# One site under a flux of O atoms: steady coverage and recombination probability

## The model

Represent a silica wall by a single chemisorption site, written $*$, which is either empty or holds one O atom. Gas atoms strike it one at a time. There are four premises.

1. An atom that strikes the empty site sticks with probability $s$: $\mathrm{O(g)} + * \to \mathrm{O}^*$.
2. An atom that strikes the occupied site abstracts the bound atom with probability $p$: $\mathrm{O(g)} + \mathrm{O}^* \to \mathrm{O_2(g)} + *$. This is the Eley–Rideal step. The molecule leaves at once and does not adsorb again.
3. An atom that does neither returns to the gas as an atom and leaves the site unchanged. The bound atom neither desorbs nor hops.
4. The probabilities lie strictly between 0 and 1 and depend neither on the flux nor on earlier impacts.

Let $\theta_n$ be the probability that the site is occupied after $n$ impacts. For one site, this probability is the coverage.

## Step 1: Follow the impacts

> **Predict.** Write $\theta_{n+1}$ in terms of $\theta_n$. Will a long bombardment drive the coverage to 1?

The site is occupied after the next impact if it was empty and the atom stuck, or if it was occupied and abstraction failed:

$$\theta_{n+1}=s(1-\theta_n)+(1-p)\theta_n .$$

For both states together,

$$\begin{pmatrix}1-\theta_{n+1}\\ \theta_{n+1}\end{pmatrix}=\begin{pmatrix}1-s&p\\ s&1-p\end{pmatrix}\begin{pmatrix}1-\theta_n\\ \theta_n\end{pmatrix}.$$

Each column sums to 1, so one eigenvalue is 1. The trace then gives the other, $\lambda=1-s-p$. The eigenvector with eigenvalue 1 balances filling against emptying, $s(1-\theta_\infty)=p\theta_\infty$, so

$$\boxed{\theta_\infty=\frac{s}{s+p}}$$

Subtracting $\theta_\infty$ from the recursion shows that each impact multiplies the deviation by $\lambda$:

$$\theta_n=\theta_\infty+(\theta_0-\theta_\infty)\lambda^n .$$

Premise 4 gives $|\lambda|<1$, so any initial coverage converges to $\theta_\infty$. This limit is below 1 because the atoms that fill the site also empty it.

## Step 2: Count the lost atoms

Define the loss probability $\gamma_n$ as the probability that impact $n+1$ returns no atom to the gas.

> **Predict.** That impact makes a molecule with probability $p\theta_n$. Is the steady loss probability equal to $p\theta_\infty$?

An incident atom is lost when it sticks and also when it abstracts:

$$\gamma_n=s(1-\theta_n)+p\theta_n=2p\theta_n+(\theta_{n+1}-\theta_n).$$

The second form follows from the recursion. It is an atom balance: lost atoms either leave in molecules, two at a time, or add to the coverage. In the steady state the coverage stops changing, and

$$\boxed{\gamma=2p\theta_\infty=\frac{2sp}{s+p}}$$

This is twice the number of molecules per impact. Since the steady loss goes entirely into $\mathrm{O_2}$, $\gamma$ is also the recombination probability.

For an initially empty site, inserting $\theta_n=\theta_\infty(1-\lambda^n)$ gives

$$\gamma_n=\gamma+\frac{s(s-p)}{s+p}\,\lambda^n ,$$

which starts at $\gamma_0=s$ and tends to $\gamma$.

## Step 3: Check by counting cycles

> **Predict.** How many impacts does it take, on average, to fill the empty site and empty it again?

The first success at the empty site comes on impact $j$ with probability $s(1-s)^{j-1}$. The mean wait is

$$\sum_{j=1}^{\infty}j\,s(1-s)^{j-1}=\frac1s$$

impacts, and the mean wait at the occupied site is likewise $1/p$. Each cycle removes two atoms. Successive cycles are independent, so the law of large numbers gives the long-run ratios

$$\theta_\infty=\frac{1/p}{1/s+1/p},\qquad \gamma=\frac{2}{1/s+1/p}.$$

Both agree with the boxed results, and the second shows that $\gamma$ is the harmonic mean of $s$ and $p$. Dropping either wait from the denominator gives the bounds $\gamma<2s$ and $\gamma<2p$. Exchanging $s$ and $p$ leaves $\gamma$ unchanged but turns $\theta_\infty$ into $1-\theta_\infty$, so a value of $\gamma$ does not by itself fix the coverage.

## Step 4: Add a clock

Give the site a capture area $a$ and expose it to a constant atom flux $\Gamma>0$. Take the arrivals to be a Poisson process of rate $r=\Gamma a$.

> **Predict.** If the flux rises tenfold, what happens to the steady coverage, and to the time needed to approach it?

The probability of $n$ impacts in a time $t$ is $e^{-rt}(rt)^n/n!$. Averaging $\lambda^n$ with these weights gives

$$\sum_{n=0}^{\infty}e^{-rt}\frac{(rt\lambda)^n}{n!}=e^{-(s+p)rt},$$

and therefore

$$\theta(t)=\theta_\infty+(\theta_0-\theta_\infty)e^{-t/\tau},\qquad \tau=\frac{1}{(s+p)\Gamma a}.$$

The empty site fills at rate $rs$ and the occupied site empties at rate $rp$. The flux cancels from the steady coverage $rs/(rs+rp)$. A tenfold flux thus leaves $\theta_\infty$ and $\gamma$ unchanged, divides $\tau$ by ten, and multiplies the steady rate of molecule production, $rp\theta_\infty$, by ten.

## Step 5: Put in numbers

Assume $s$ = 0.4, $p$ = 0.02 and $a$ = 0.1 nm². These are model parameters, and the numbers below belong to the model rather than to a real silica surface.

They give $\lambda$ = 0.58, $\theta_\infty$ = 0.952 and $\gamma$ = 0.0381. A mean cycle takes 2.5 impacts to fill the site and 50 to empty it. An initially empty site evolves as follows.

| Impacts $n$ | Coverage $\theta_n$ | Loss probability $\gamma_n$ | Loss into molecules $2p\theta_n$ |
|---|---|---|---|
| 0 | 0 | 0.400 | 0 |
| 1 | 0.400 | 0.248 | 0.0160 |
| 2 | 0.632 | 0.160 | 0.0253 |
| 5 | 0.890 | 0.0618 | 0.0356 |
| 10 | 0.948 | 0.0397 | 0.0379 |
| $\infty$ | 0.952 | 0.0381 | 0.0381 |

The difference between the last two columns is the gain in coverage on the next impact. Three chosen fluxes give these time scales and steady values.

| $\Gamma$ (cm⁻² s⁻¹) | $\tau$ (ms) | $\theta_\infty$ | Molecules per site (s⁻¹) |
|---|---|---|---|
| 10¹⁶ | 238 | 0.952 | 0.190 |
| 10¹⁷ | 23.8 | 0.952 | 1.90 |
| 10¹⁸ | 2.38 | 0.952 | 19.0 |

> **Predict.** Which raises $\gamma$ more here, doubling $s$ or doubling $p$?

Doubling $s$ gives $\gamma$ = 0.0390, while doubling $p$ gives $\gamma$ = 0.0727. Doubling $p$ has the greater effect because it halves the longer of the two waits.

The recombination probability follows the bound $2s$ while filling is the slow step, then levels off below $2p$ once $s$ exceeds $p$. The curves show $\gamma$ against $s$ on logarithmic axes, for $p$ = 0.02 and for the doubled value 0.04. The assumed $s$ = 0.4 lies on the plateau, where a larger $s$ gains little and doubling $p$ nearly doubles $\gamma$.

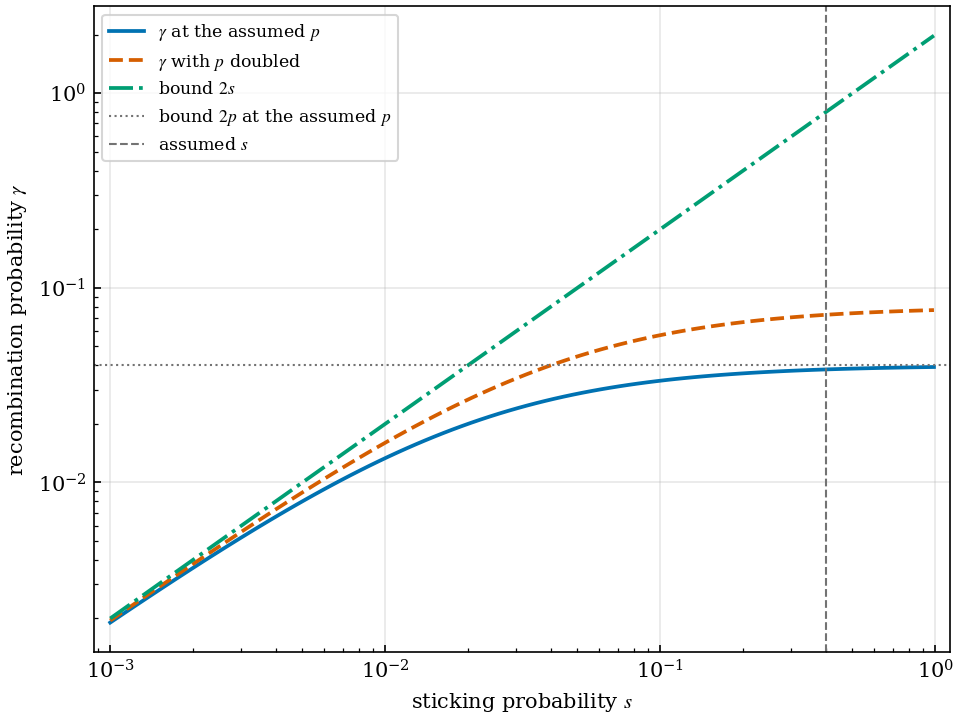

## Step 6: Compare with the general statement

The general statement concerns a surface of many sites. If each incident atom meets an empty site with probability $1-\Theta$ and an occupied one with probability $\Theta$, the coverage obeys

$$\frac{d\Theta}{dt}=r\,[s(1-\Theta)-p\Theta],$$

with steady coverage $s/(s+p)$ and loss probability $2sp/(s+p)$.

> **Predict.** Does this equation require a large number of sites?

Take $N$ identical sites, each obeying premises 1–4 independently, with its own Poisson arrivals at rate $r$. If $m$ sites are occupied, $m$ rises by one at rate $rs(N-m)$ and falls by one at rate $rpm$. Both rates are linear in $m$, so averaging gives

$$\frac{d\langle m\rangle}{dt}=rs\,(N-\langle m\rangle)-rp\,\langle m\rangle .$$

With $\Theta=\langle m\rangle/N$ this is the general equation for any $N$, and its solution is the one-site function $\theta(t)$ of Step 4.

The number of sites enters the fluctuations. In the steady state each site is occupied independently with probability $\theta_\infty$, so $m$ is binomial and $m/N$ has the standard deviation

$$\sigma=\sqrt{\frac{\theta_\infty(1-\theta_\infty)}{N}}.$$

In the model this is 0.213 for one site and 0.00213 for 10000 sites.

The probability $\gamma$ is counted per atom that strikes a site. Suppose that sites of density $n_s$ have nonoverlapping capture areas covering a fraction $f=n_sa$ of the wall, and that the remainder reflects atoms. The loss probability per atom striking the wall is then

$$\gamma_{\mathrm{wall}}=f\,\frac{2sp}{s+p}.$$

The general statement is the case $f=1$. An assumed $n_s$ = 10¹³ cm⁻² gives $f$ = 0.010 and $\gamma_{\mathrm{wall}}$ = 3.81 × 10⁻⁴.

## Step 7: Change one premise

> **Predict.** Let the bound atom desorb at a rate $k$ that does not depend on the flux. Does the flux still cancel?

The steady balance becomes $rs(1-\theta)=(rp+k)\theta$. The net loss per impact, after subtracting the desorbed atoms, is $s(1-\theta)+p\theta-k\theta/r=2p\theta$. Hence

$$\theta=\frac{s}{s+p+k/r},\qquad \gamma_{\mathrm{net}}=\frac{2sp}{s+p+k/r}.$$

Both now depend on the flux, and both fall to half their boxed values at $\Gamma=k/[(s+p)a]$. For an assumed $k$ = 1 s⁻¹ this flux is 2.38 × 10¹⁵ cm⁻² s⁻¹. Setting $k=0$ makes the filling and emptying rates proportional to the flux again and restores the boxed results.